# Finite skin depth and the standing-wave limit on electrode radius

## Model and conventions

Perfectly conducting electrodes lie at $z=\pm L/2$. Two sheaths of width $s$ and relative permittivity 1 enclose a plasma slab $|z|<a$, with $a=L/2-s$. Fields are axially symmetric and vary as $e^{i\omega t}$, and $k_0=\omega/c$. The plasma has the Drude permittivity

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega(\omega-i\nu)},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m_e},$$

with electron density $n$, collision frequency $\nu>0$ and $\mathrm{Re}\,\varepsilon_p<0$. Take $n$, $\nu$ and $s$ as uniform. Out to the radius $R$ the field is the lowest transverse magnetic mode with $H_\phi$ even in $z$; edge fields are left out.

Define the skin depth as $\delta=1/|\gamma|$, where

$$\gamma^2=-k_0^2\varepsilon_p=\frac{e^{i\theta}}{\delta^2},\qquad 0<\theta<\frac{\pi}{2}.$$

The centre-to-edge loss of the growth rate $G$ is $\Lambda=1-G(R)/G(0)$, and a tolerance $d$ requires $|\Lambda|<d$. Two growth laws are considered:

- **Law V:** $G\propto|V(r)|^2$, with $V$ the voltage across the gap.
- **Law P:** $G\propto P(r)$, the ohmic power in the plasma per unit electrode area.

## The mode

Put $H_\phi=h(z)J_1(kr)$. In a layer of relative permittivity $\varepsilon$, Ampère's law gives

$$i\omega\varepsilon_0\varepsilon E_z=k\,h\,J_0(kr),\qquad i\omega\varepsilon_0\varepsilon E_r=-h'J_1(kr). \tag{1}$$

Integrating $E_z$ across the gap gives $V(r)=V_0J_0(kr)$, whatever the skin depth. Faraday's law gives $h''=(k^2-k_0^2\varepsilon)h$.

In the plasma $h=\cosh\kappa_pz$, with $\kappa_p^2=k^2+\gamma^2$. Since $E_r=0$ on the electrodes, in the sheaths $h\propto\cosh\kappa_s(L/2-|z|)$, with $\kappa_s^2=k^2-k_0^2$. Continuity of $h$ and $h'/\varepsilon$ at $z=a$ requires

$$\frac{\kappa_p}{\varepsilon_p}\tanh\kappa_pa+\kappa_s\tanh\kappa_ss=0. \tag{2}$$

The ohmic power density in the uniform plasma is proportional to $|E_z|^2+|E_r|^2$. Integrating over the slab with (1),

$$\frac{P(r)}{P(0)}=|J_0(kr)|^2+M\left|\frac{J_1(kr)}{k}\right|^2,\qquad M=\frac{\int_0^a|h'|^2dz}{\int_0^a|h|^2dz}. \tag{3}$$

For $|k|R\ll1$, use $J_0(x)\approx1-x^2/4$ and $J_1(x)\approx x/2$. To order $R^2$ the losses under the two laws are

$$\Lambda_V=\tfrac12\mathrm{Re}(k^2)R^2,\qquad \Lambda_P=\Lambda_V-\tfrac14MR^2. \tag{4}$$

## Where the skin depth enters

Three premises reduce (2):

- **A.** $|k|\delta\ll1$, so that $\kappa_p\approx\gamma$.
- **B.** $|\kappa_s|s\ll1$, so that $\tanh\kappa_ss\approx\kappa_ss$.
- **C.** $\delta\gg L$. This is the assumption examined.

With A, B and $1/\varepsilon_p=-k_0^2/\gamma^2$, equation (2) becomes

$$k^2=k_0^2\left(1+\frac{\tanh\gamma a}{\gamma s}\right). \tag{5}$$

Here $\tanh(\gamma a)/\gamma=\int_0^a h\,dz/h(a)$ is the effective thickness that magnetic flux fills in each half of the slab.

Premise C makes $h$ constant across the plasma, and this is used twice. First, the flux fills the slab, $\tanh\gamma a\to\gamma a$. Second, $h'\to0$: no radial current flows, $M\to0$, and law P coincides with law V. Both laws then give

$$k_\infty=\frac{\omega}{c}\sqrt{\frac{L}{2s}},\qquad \Lambda_0=\frac{k_\infty^2R^2}{2},\qquad R<R_0=\frac{\sqrt{2d}}{k_\infty}. \tag{6}$$

Now keep A and B, and restore the leading term in $a/\delta$ in each of the two places.

## Correction to the wavenumber

Insert $\tanh x=x-x^3/3+O(x^5)$ in (5):

$$k^2=k_\infty^2\left[1-\frac{2a^3\gamma^2}{3L}+O\!\left(\frac{a^4}{\delta^4}\right)\right].$$

By (4) the loss depends on the real part, so

$$\Lambda_V=\Lambda_0(1-\eta),\qquad \eta=\frac{2a^3\cos\theta}{3L\delta^2},\qquad R<R_0\left(1+\frac{\eta}{2}\right). \tag{7}$$

Since $\cos\theta>0$, $\eta$ is positive. Partial exclusion of the flux lowers $\mathrm{Re}\,k^2$ and relaxes the limit on the radius.

## Correction from the radial current

With $h=\cosh\gamma z$, the leading terms are $h\approx1$ and $h'\approx\gamma^2z$. Then $M\approx|\gamma|^4a^2/3=a^2/(3\delta^4)$, and (4) gives

$$\Lambda_P=\Lambda_0(1-\eta-\chi),\qquad \chi=\frac{a^2}{6k_\infty^2\delta^4}. \tag{8}$$

The radial current vanishes on the axis and grows as $r$. Its heating therefore favours the edge and opposes the standing wave. Provided the $R^2$ term of (3) dominates the $R^4$ term, the limit becomes $R<R_0/\sqrt{|1-\eta-\chi|}$.

Although $\chi$ is of fourth order in $a/\delta$, it carries the factor $1/(k_\infty a)^2$. Using $L>2a$,

$$\frac{\chi}{\eta}=\frac{L}{4a\cos\theta\,k_\infty^2\delta^2}>\frac{1}{2k_\infty^2\delta^2}.$$

Premise A makes the right side large. Under law P the leading correction is thus $\chi$; under law V it is $\eta$. Write

$$\chi=\left(\frac{\delta_c}{\delta}\right)^4,\qquad \delta_c=\left(\frac{a}{\sqrt6\,k_\infty}\right)^{1/2}. \tag{9}$$

Under law P the skin depth has to be compared with $\delta_c$, which exceeds $L$ when $k_\infty L$ is small enough.

## Size for a 300 mm wafer at 13.56 MHz

Take $R$ = 150 mm and a tolerance of 1 %. Assume a model discharge with $L$ = 20 mm and $s$ = 1 mm. Equation (6) gives $k_\infty$ = 0.899 m⁻¹, $\Lambda_0$ = 0.909 % and $R_0$ = 157.4 mm. The small parameters of (4) and of premise B are $k_\infty R$ = 0.135 and $\kappa_ss\approx k_0\sqrt{as}$ = 8.5 × 10⁻⁴.

To compare $\eta$ with what premise A omits, replace each $\tanh$ in (2) by its argument but keep $k^2$ in $\kappa_p^2$. This gives $k^2=k_\infty^2/[1+a/(s\varepsilon_p)]$, where $a/(s\varepsilon_p)$ is the ratio of plasma voltage to sheath voltage. The corresponding relative shift of $\mathrm{Re}\,k^2$ is

$$\beta=\mathrm{Re}\,\frac{1}{1+a/(s\varepsilon_p)}-1,$$

and the two shifts together amount to about $\beta-\eta$.

The table uses three assumed pairs of $n$ and $\nu$, so its results are the model's. Rows marked "numerical" use the complex root of (2) and, for $\Lambda_P$, the unexpanded profile (3).

| Quantity | Case 1 | Case 2 | Case 3 |
|---|---|---|---|
| $n$ (m⁻³), assumed | 1 × 10¹⁶ | 1 × 10¹⁶ | 1 × 10¹⁷ |
| $\nu$ (s⁻¹), assumed | 1 × 10⁹ | 1 × 10⁸ | 1 × 10⁸ |
| $\delta/L$ | 9.12 | 3.30 | 1.04 |
| $k_\infty^2\delta^2$ (premise A) | 0.027 | 0.0035 | 3.5 × 10⁻⁴ |
| $\cos\theta$ | 0.082 | 0.65 | 0.65 |
| $\eta$ (%) | 0.0060 | 0.36 | 3.6 |
| $\beta$ (%) | 0.14 | 0.21 | 0.021 |
| $\mathrm{Re}\,k^2/k_\infty^2-1$ (%), numerical | 0.13 | −0.16 | −3.6 |
| $\chi$ | 0.0151 | 0.881 | 88.1 |
| $\Lambda_V$ (%), from (7) | 0.909 | 0.905 | 0.876 |
| $\Lambda_P$ (%), from (8) | 0.895 | 0.105 | −79.2 |
| $\Lambda_P$ (%), numerical | 0.893 | 0.105 | −77.6 |

**Law V.** The wafer meets the tolerance in all three cases. In case 1 the skin correction $\eta$ is less than a tenth of $\beta$, and in case 2 the two lie within a factor of 2. In case 3, where $\delta$ is about $L$, $\eta$ dominates and moves the radius limit from 157.4 mm to 160.2 mm.

**Law P.** In case 1 the radial current removes 1.5 % of the loss, and the limit moves to 159 mm. In case 2 it removes 88 % of the loss, although $\delta$ exceeds $3L$. In case 3 the loss changes sign: the edge grows faster than the centre and the tolerance is violated.

In this model reactor, the skin correction to (6) under law V stays at or below 3.6 % of the loss in the three cases. Under law P, (6) requires $\delta^4\gg\delta_c^4$, with $\delta_c$ = 63.9 mm, or 3.2 times the gap.

The centre-to-edge loss $\Lambda$ from (7) and (8) is plotted against the skin depth for this reactor, with $R$ = 150 mm and $\cos\theta$ held at 0.65; the points are the numerical $\Lambda_P$ of cases 1 and 2. Under law V the loss stays close to $\Lambda_0$ = 0.909 % over the whole range. Under law P it falls as $\delta$ shrinks, changes sign near $\delta_c$ and passes $-d$ at about 53 mm, where $\delta$ is still 2.7 times the gap.

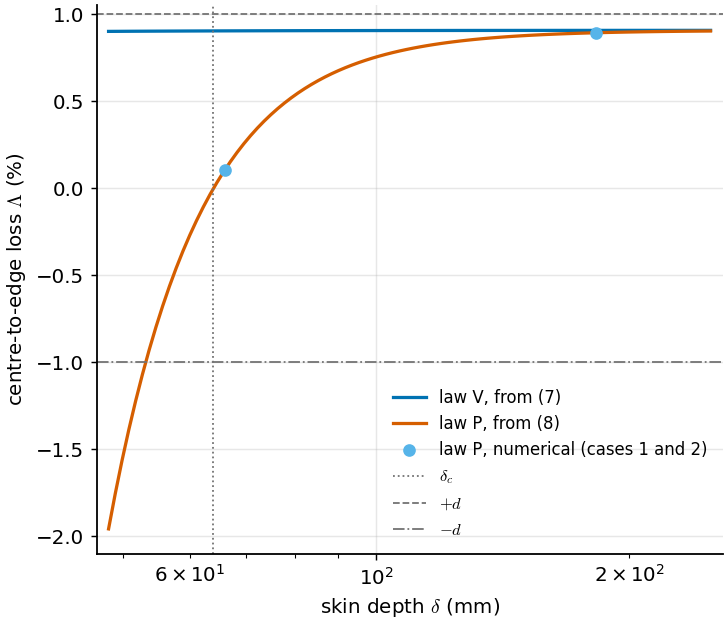

